# Crack depth and roughness after diamond grinding: the four-thirds law in a one-grit model

## Problem

A (010) wafer of $\beta$-Ga$_2$O$_3$ is ground with diamond and then polished until the grinding cracks are gone. The depth $c$ of these cracks is to be found from the peak-to-valley roughness $R$. Use a model with one grit, one plastic zone and one crack coordinate, defined by the following premises.

1. **Solid.** The wafer is an isotropic half-space whose surface stands for the (010) face. Outside the plastic zone it is linear elastic, with bulk modulus $B$ and Poisson's ratio $\nu$. Young's modulus is $E=3B(1-2\nu)$ and the shear modulus is $\mu=E/[2(1+\nu)]$. Elastic strains are treated to first order, and tension is positive.
2. **Grit.** The diamond is a rigid cone of half-angle $\psi$ and slope $s=\cot\psi$. One grinding contact is one indentation under a normal load $P$, without tangential force. The hardness $H$ fixes the contact radius $a$ through $P=\pi a^2H$.
3. **Plastic zone.** The whole volume of the impression is pushed into a hemisphere of radius $b$, which carries a uniform pressure $p$ and no shear stress. At its boundary the surrounding solid just meets the Tresca condition with yield stress $Y$. This stress field remains after the grit has left, and it is the sole load on the crack.
4. **Surface.** Stresses are calculated in the infinite body made of the wafer and its mirror image, with no correction for the free surface. The hemisphere thus becomes a sphere, and a half-disc crack becomes a full disc.
5. **Median crack.** A half-disc of radius $c$, normal to the surface and centred on the contact, grows while its energy release rate exceeds the fracture energy $G_c$. It does not heal. The zone keeps pressing on the crack plane with the pressure $p$ as the crack opens.
6. **Lateral crack.** After the median crack has come to rest, a crack parallel to the surface at the base of the zone detaches the material above it. The pit has depth $b$, so that $R=b$. All depths are measured from the original surface.
7. **Point force.** The opening load on the median crack is replaced by its resultant, acting at the centre of the disc.

The bulk modulus is the compiled room-temperature value for $\beta$-Ga$_2$O$_3$, $B$ = 184 GPa (Lion 2021). The other parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Poisson's ratio $\nu$ | 0.3 |
| Hardness $H$ | 10 GPa |
| Yield stress $Y$ | 4 GPa |
| Fracture energy $G_c$, per unit area of crack plane | 2 J/m² |
| Grit slope $s$ | 0.5 |

The numerical results rest on these assumed parameters and therefore belong to the model solid.

**(a)** Find the zone pressure $p$ and the depth $b$ as functions of the load.

**(b)** Find the force that opens the median crack and the equilibrium depth $c$. Show that the equilibrium is stable.

**(c)** Eliminate the load, and find how $c/b$ depends on it.

**(d)** Evaluate the model for loads of 0.02, 0.08, 0.32 and 1.28 N. Repeat the second load for a blunter grit of assumed slope 0.25.

**(e)** Extend the result to many unequal grits. Find the thickness to be polished off surfaces with roughness readings of 2 µm and 4 µm.

**(f)** Derive the general scaling statement by dimensional analysis and compare the model with it.

**(g)** Drop premise 7, solve the model again, and find what the point force changes.

## Solution

### (a) The plastic zone

Let $r$ be the distance from the centre of the contact. Outside the zone the field is the Lamé solution for a spherical hole under the pressure $p$. The radial displacement, the radial stress and the hoop stress are

$$u=\frac{p\,b^3}{4\mu r^2},\qquad \sigma_r=-\frac{p\,b^3}{r^3},\qquad \sigma_\theta=\frac{p\,b^3}{2r^3}.\tag{1}$$

This displacement has zero divergence, so Hooke's law reads $\sigma_r=2\mu\,du/dr$ and $\sigma_\theta=2\mu u/r$. The stresses satisfy the equilibrium equation $d\sigma_r/dr=2(\sigma_\theta-\sigma_r)/r$ and the boundary condition $\sigma_r(b)=-p$.

The difference $\sigma_\theta-\sigma_r$ is largest at $r=b$, where it equals $3p/2$. The Tresca condition sets it equal to $Y$:

$$p=\tfrac23\,Y.\tag{2}$$

The pressure is independent of the load. A heavier grit therefore makes a larger zone at the same stress.

The size of the zone follows from a volume balance. The impression has depth $sa$ and volume $\pi sa^3/3$, and the hemisphere has volume $2\pi b^3/3$. Their ratio is the relative excess volume that has to be accommodated. Compression of the zone takes up $p/B$, and the outward movement of its boundary takes up $3u(b)/b$. Hence

$$\frac{s\,a^3}{2b^3}=\frac pB+\frac{3p}{4\mu}=\frac{9(1-\nu)\,p}{2E}=\frac{3(1-\nu)\,Y}{E}.\tag{3}$$

Solving for $b$ and inserting $a$ from premise 2 gives

$$b=\eta\,a=\eta\sqrt{\frac{P}{\pi H}},\qquad \eta=\left[\frac{E\,s}{6(1-\nu)\,Y}\right]^{1/3}.\tag{4}$$

The impression lies inside the zone, as premise 3 requires, when $\eta>1$ and $\eta>s$. The factor $\eta$ contains no load, so **the lateral crack depth, and with it the roughness, grows as $P^{1/2}$.**

### (b) The median crack

Consider a plane through the centre of the sphere, before it cracks. The normal stress on it is $-p$ for $r<b$ and $\sigma_\theta(r)$ for $r>b$. The resultant of the tensile part is

$$F=\int_b^\infty\frac{p\,b^3}{2r^3}\,2\pi r\,dr=\pi p\,b^2=\frac{2Y\eta^2}{3H}\,P.\tag{5}$$

It balances the thrust of the zone, which is the pressure $p$ acting on the area $\pi b^2$. This is the force that wedges the crack open, and it is proportional to the load.

For a disc-shaped crack in an infinite isotropic body, opened by an axially symmetric pressure $\sigma(r)$ on its faces, Sneddon's solution gives the stress intensity factor

$$K=\frac{2}{\sqrt{\pi c}}\int_0^c\frac{\sigma(r)\,r\,dr}{\sqrt{c^2-r^2}}.\tag{6}$$

By premise 7 the pressure is concentrated at $r=0$. The square root in the integrand then equals $c$, and $\int\sigma r\,dr=F/2\pi$, so that

$$K=\frac{F}{(\pi c)^{3/2}}=\chi\,\frac{P}{c^{3/2}},\qquad \chi=\frac{2Y\eta^2}{3\pi^{3/2}H}.\tag{7}$$

Irwin's relation for plane strain at the crack front gives the energy release rate $(1-\nu^2)K^2/E$. The toughness that corresponds to $G_c$ is therefore

$$K_c=\sqrt{\frac{E\,G_c}{1-\nu^2}}.\tag{8}$$

An advance $dc$ of the full disc adds the area $2\pi c\,dc$. It lowers the mechanical energy by this area times the release rate, and it costs this area times $G_c$. Integration gives the energy of the model as a function of its single coordinate, up to a term independent of $c$:

$$U(c)=\frac{2(1-\nu^2)F^2}{\pi^2E\,c}+\pi G_c\,c^2.\tag{9}$$

Both terms are convex for $c>0$, and their sum diverges as $c\to0$ and as $c\to\infty$. There is thus one stationary point, and it is a minimum, which proves stability. The condition $dU/dc=0$ is the same as $K=K_c$ and yields

$$c^3=\frac{F^2}{\pi^3K_c^2},\qquad c=\left(\frac{\chi P}{K_c}\right)^{2/3}.\tag{10}$$

**The median crack depth grows as $P^{2/3}$.**

### (c) Elimination of the load

Insert $F=\pi pb^2$ into Eq. (10). This gives $c^3=p^2b^4/(\pi K_c^2)$, and with $R=b$,

$$\boxed{\,c=\frac{R^{4/3}}{\ell^{1/3}},\qquad \ell=\frac{\pi K_c^2}{p^2}=\frac{9\pi}{4}\left(\frac{K_c}{Y}\right)^2\,}\tag{11}$$

No expansion was made after the premises were laid down, so the exponent of the model is $4/3$ at every load in its range. The length $\ell$ is built from the toughness and the yield stress. The hardness and the grit slope have dropped out together with the load, because all three act on the crack through the single length $b$.

Dividing by $b$ and using Eq. (4) gives

$$\frac cb=\left(\frac b\ell\right)^{1/3}=\left(\frac{P}{P_0}\right)^{1/6},\qquad P_0=\frac{\pi H\ell^2}{\eta^2}.\tag{12}$$

The exponent $1/6$ is the difference $2/3-1/2$ of the two load exponents. At $P=P_0$ both depths equal $\ell$. The median crack reaches below the floor of the pit when $P>P_0$, that is, when $R>\ell$. Equation (11) describes a subsurface crack in this range, under premises 1 to 7.

### (d) Numbers

The constants of the model are:

| Quantity | Source | Value |
|---|---|---|
| $E$ | premise 1 | 221 GPa |
| $\mu$ | premise 1 | 84.9 GPa |
| $p$ | Eq. (2) | 2.67 GPa |
| $\eta$ | Eq. (4) | 1.87 |
| $\chi$ | Eq. (7) | 0.168 |
| $K_c$ | Eq. (8) | 0.697 MPa m$^{1/2}$ |
| $\ell$ | Eq. (11) | 0.214 µm |
| $P_0$ | Eq. (12) | 4.12 × 10⁻⁴ N |

The value of $\eta$ exceeds both 1 and $s$, and all four loads exceed $P_0$. Equations (4) and (10) then give the two depths separately:

| $P$ (N) | $a$ (µm) | $b=R$ (µm) | $c$ (µm) | $c/b$ |
|---|---|---|---|---|
| 0.02 | 0.798 | 1.49 | 2.85 | 1.91 |
| 0.08 | 1.60 | 2.99 | 7.19 | 2.41 |
| 0.32 | 3.19 | 5.98 | 18.1 | 3.03 |
| 1.28 | 6.38 | 12.0 | 45.7 | 3.82 |

From the first row to the last the load rises by a factor of 64. The roughness rises by a factor of 8, the crack depth by a factor of 16, and their ratio by a factor of 2. The logarithmic slope of $c$ against $R$ is $\ln16/\ln8=4/3$, as Eq. (11) requires.

At fixed load, Eq. (4) gives $b\propto s^{1/3}$, and Eqs. (7) and (10) give $c\propto s^{4/9}$. The blunter grit has $\eta$ = 1.49, which still exceeds 1 and its slope. At 0.08 N it leaves $b$ = 2.37 µm and $c$ = 5.29 µm. Both depths are smaller than for the sharper grit, and the pair satisfies Eq. (11) with the same $\ell$. A change of grit shape moves the point $(R,c)$ along the curve and leaves the curve in place.

### (e) Many grits and the polishing stock

Let grits $i=1,2,\dots$ have different loads and slopes. Take their contacts to be independent and their pits not to overlap, so that part of the original surface survives and forms the peaks. The peak-to-valley roughness is then $R=\max_i b_i$.

Each contact obeys $c_i=b_i^{4/3}\ell^{-1/3}$ with the same $\ell$. This function increases with $b_i$, so the deepest crack lies under the deepest pit:

$$\max_i c_i=\ell^{-1/3}\Big(\max_i b_i\Big)^{4/3}=\frac{R^{4/3}}{\ell^{1/3}}.\tag{13}$$

Equation (11) thus holds for the whole surface, for any distribution of loads and slopes in which every grit has $\eta>1$ and $\eta>s$, provided that $R>\ell$. Both roughness readings exceed $\ell$.

Take the polishing step to lower a plane from the level of the peaks without adding cracks. The surface becomes flat when the thickness $R$ has been removed, and it becomes free of cracks when the thickness $c$ has been removed. The cracked layer that remains under the freshly flattened surface has the thickness

$$d=c-R=R\left[\left(\frac R\ell\right)^{1/3}-1\right].\tag{14}$$

| $R$ (µm) | Stock $c$ (µm) | Remaining layer $d$ (µm) | $d/c$ |
|---|---|---|---|
| 2 | 4.21 | 2.21 | 0.525 |
| 4 | 10.6 | 6.61 | 0.623 |

In both cases more than half of the stock has still to be removed when the roughness has vanished.

Doubling the roughness multiplies the stock by $2^{4/3}$ = 2.52. A proportional rule calibrated on the smoother surface would prescribe 8.42 µm for the rougher one, and would leave cracks 2.19 µm deep.

The exponent depends on the level from which depth is measured. With $x=c/b$, Eq. (14) gives

$$\frac{d\ln d}{d\ln R}=\frac43+\frac{1}{3(x-1)}.\tag{15}$$

This slope is 1.63 for the smoother surface and 1.54 for the rougher one. The pure four-thirds power belongs to the depth below the original surface, as defined in premise 6.

### (f) Comparison with the general statement

Replace the cone by any sharp grit whose shape contains no length. Replace the pressurised sphere by the zone of any rate-independent flow law that contains no length, and keep the lateral crack at the base of that zone. The load and the hardness then form a single length, $(P/H)^{1/2}$. The other elastic and plastic constants enter as dimensionless ratios.

The residual stress is consequently $H$ times a function of position divided by $b$. For a crack of fixed shape in this field, dimensional analysis gives

$$b=\lambda\sqrt{\frac PH},\qquad K=H\sqrt b\;g(x),\qquad x=\frac cb,\tag{16}$$

where the number $\lambda$ and the function $g$ are independent of the load.

Suppose that $g=g_0x^{-m}$ with $m>0$. The condition $K=K_c$ gives $x=(g_0H\sqrt b/K_c)^{1/m}$, so that

$$c\propto b^{\,1+1/(2m)},\qquad \frac cb\propto P^{1/(4m)}.\tag{17}$$

If the zone acts on the crack through a resultant force $F\propto Hb^2$ alone, linear elasticity makes $K$ proportional to $F$. The crack radius is then the one length left to supply the dimensions, so $K\propto F/c^{3/2}$ and $m=3/2$. Writing $\chi=g_0\lambda^2$ gives the general statement:

$$c=\left(\frac{\chi P}{K_c}\right)^{2/3}=\left(\frac{\chi H}{\lambda^2K_c}\right)^{2/3}b^{4/3},\qquad \frac cb\propto P^{1/6}.\tag{18}$$

The one-grit model has these exponents, and it supplies the constants that dimensional analysis leaves open:

| General constant | One-grit model | Value |
|---|---|---|
| $\lambda$ | $\eta/\sqrt\pi$ | 1.06 |
| $g_0$ | $2Y/(3\sqrt\pi\,H)$ | 0.150 |
| $\chi=g_0\lambda^2$ | $2Y\eta^2/(3\pi^{3/2}H)$ | 0.168 |

With these values $\chi H/\lambda^2=p/\sqrt\pi$, and the prefactor in Eq. (18) becomes $\ell^{-1/3}$, in agreement with Eq. (11). The general argument allows $g_0$ to depend on the shape of the grit. The independence of shape found in (d) comes from premise 3, which fixes the zone pressure by the yield stress.

The exponent $4/3$ also requires a compact zone. Suppose that the zone and the crack both extend uniformly along a long groove. The zone then exerts a force per unit length $f\propto Hb$, and the dimensions require $K\propto f/c^{1/2}$. In that case $m=1/2$, and the first relation of Eq. (17) gives $c\propto b^2$.

### (g) The distributed load

Without premise 7, the crack is loaded by the tractions that its formation removes. On the ring $b<r<c$ the faces become free, which is equivalent to applying the opening pressure $\sigma_\theta(r)$ there. On the disc $r<b$ the pressure of the zone persists by premise 5, so nothing is removed. Equation (6) becomes

$$K=\frac{p\,b^3}{\sqrt{\pi c}}\int_b^c\frac{dr}{r^2\sqrt{c^2-r^2}}.$$

The integrand has the antiderivative $-\sqrt{c^2-r^2}/(c^2r)$, and therefore

$$K=\frac{F}{(\pi c)^{3/2}}\sqrt{1-\frac{b^2}{c^2}}.\tag{19}$$

This has the general form of Eq. (16), with $g=g_0x^{-3/2}\sqrt{1-x^{-2}}$. It tends to the point-force result of Eq. (7) as $x\to\infty$.

Setting $K=K_c$ gives the solution in closed form, with $x>1$ as a parameter:

$$\frac b\ell=\frac{x^5}{x^2-1},\qquad \frac c\ell=\frac{x^6}{x^2-1}.\tag{20}$$

**Threshold.** The derivative of $x^5/(x^2-1)$ is $x^4(3x^2-5)/(x^2-1)^2$, so this function has its minimum at $x^2=5/3$. Equation (20) can be solved when $b$ reaches the value $b_t$, or the load the value $P_t$, given by

$$b_t=\frac52\left(\frac53\right)^{3/2}\ell,\qquad P_t=\frac{5^5}{2^2\,3^3}\,P_0.\tag{21}$$

The numbers are $b_t$ = 1.15 µm and $P_t$ = 0.0119 N. Below this load $K<K_c$ at every radius, and no median crack grows. All four loads of (d) lie above it.

Above the threshold there are two roots, with $K>K_c$ between them. At the smaller root $K$ rises with $c$, and the equilibrium is unstable. At the larger root $K$ falls with $c$, and the equilibrium is stable. Take a starting flaw to be present between the two roots; it runs to the larger one, for which $x^2>5/3$.

**Depth and exponent.** Let $c_0$ denote the point-force depth of Eq. (11) at the same $b$. Since $(c_0/b)^3=b/\ell$, the first relation of Eq. (20) gives the ratio of the two depths. Logarithmic differentiation of both relations gives the local exponent $n$:

$$\frac{c}{c_0}=\left(1-\frac1{x^2}\right)^{1/3},\qquad n=\frac{d\ln c}{d\ln b}=\frac{4x^2-6}{3x^2-5}=\frac43+\frac{2}{3(3x^2-5)}.\tag{22}$$

The stable roots for the four loads are:

| $P$ (N) | $x$ | $c$ (µm) | $c/c_0$ | $n$ |
|---|---|---|---|---|
| 0.02 | 1.63 | 2.44 | 0.855 | 1.56 |
| 0.08 | 2.23 | 6.68 | 0.928 | 1.40 |
| 0.32 | 2.91 | 17.4 | 0.959 | 1.37 |
| 1.28 | 3.73 | 44.6 | 0.975 | 1.35 |

By Eq. (22), $c<c_0$ on the whole stable branch. The polishing stocks of (e) are therefore upper bounds for the model with the distributed load. The shortfall of $c$ from $c_0$ is 14 % at the lightest load and 2.5 % at the heaviest.

The local exponent exceeds $4/3$ and falls towards it as the load grows. For large $x$ the departures of $c/c_0$ from 1 and of $n$ from $4/3$ both decay as $x^{-2}$, which is as $P^{-1/3}$. The laws $c=R^{4/3}\ell^{-1/3}$ and $c/R=(P/P_0)^{1/6}$ thus hold as equalities in the point-force model for $P>P_0$, and as the limiting forms of the distributed model for $P\gg P_t$.

The point-force law, $P=P_0x^6$, is compared in the figure with the distributed-load result, $P=P_0x^{10}/(x^2-1)^2$, each giving the load at which the crack is in equilibrium at the depth ratio $x=c/b$, with $P_0$ = 4.12 × 10⁻⁴ N. The distributed curve has its minimum at the threshold $P_t$ = 0.0119 N, where the unstable branch on the left meets the stable branch on the right. At a given load the stable branch has a smaller $x$ than the point-force curve, and it approaches that curve as the load grows.

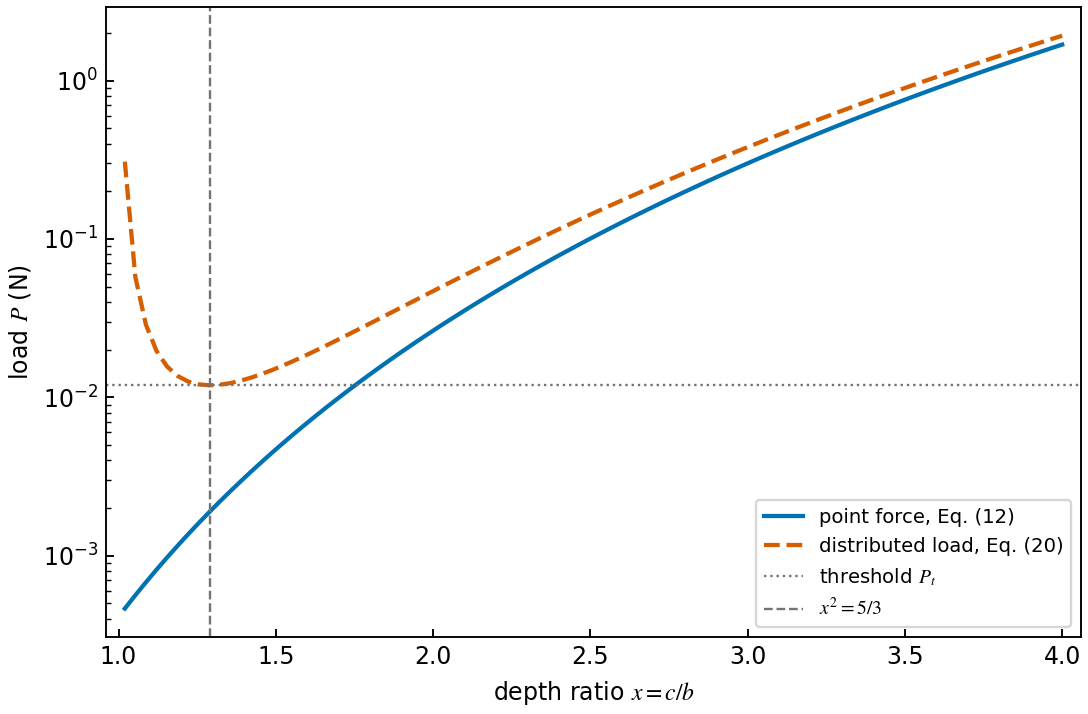

